Take a model chain of magnetic moments with equal spacing $d$, coupled by exchange that favours parallel neighbours. The coupling alternates between $J_a$ and $J_b$, so a cell holds two bonds. A small turn $\theta$ (in radians) across a bond of strength $J$ costs $J\theta^2/2$.

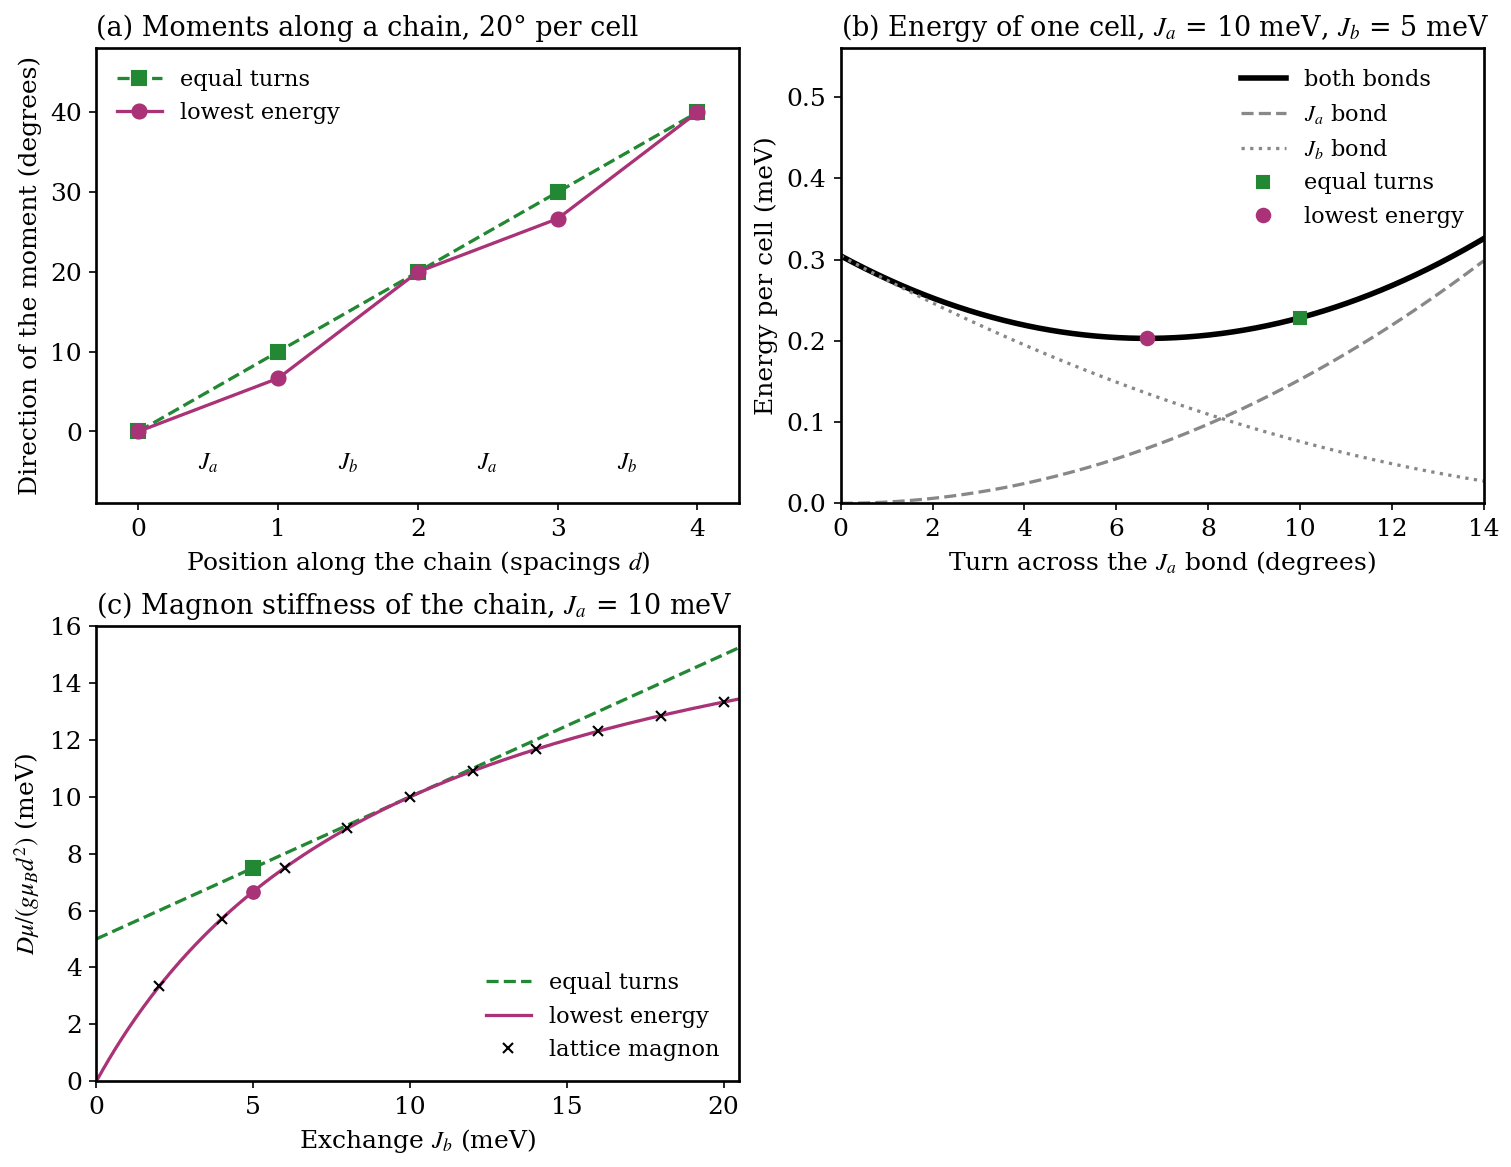

**Fix the twist.** In (a), each cell must turn by 20° in total. This sets the moments at positions 0, 2 and 4, where the two lines meet. The moments at 1 and 3 are free to choose how the bonds share the turn. On the magenta line, the steeper segments lie over the weaker bond.

**Find the share.** Panel (b) moves one such free moment. More turn across $J_a$ raises the dashed curve and lowers the dotted one. The sum is lowest where their slopes cancel, which means equal and opposite torques: $J_a\alpha=J_b\beta$, with $\alpha$ and $\beta$ the turns across the two bonds. Read $\alpha$ below the magenta circle and subtract it from 20°: $\beta$ is twice as large, since $J_b$ is half of $J_a$. At the green square the black curve still slopes, so a torque remains.

**Turn energy into stiffness.** Bonds that carry the same torque act like springs in series. The chain then responds with the effective exchange $2J_aJ_b/(J_a+J_b)$, the magenta curve in (c). Equal turns would give the plain average, the green line. At $J_b=5$ meV, the square stands higher than the circle by the same factor as in (b), about 1.1. Towards $J_b=0$ the curves part completely: a cut chain cannot resist a twist, yet the average still assigns it stiffness.

**Let it move.** A long spin wave (magnon) of wavenumber $q$ has exchange energy $Dq^2$. Panel (c) shows $D$ in units of $g\mu_Bd^2/\mu$, with $\mu$ the atomic moment, $g$ the g-factor and $\mu_B$ the Bohr magneton. The crosses come from the precession of the individual moments, with no sharing rule imposed. See which curve they follow: in a long, slow wave, the torques from the two bonds nearly cancel on every moment, as they do at the minimum in (b).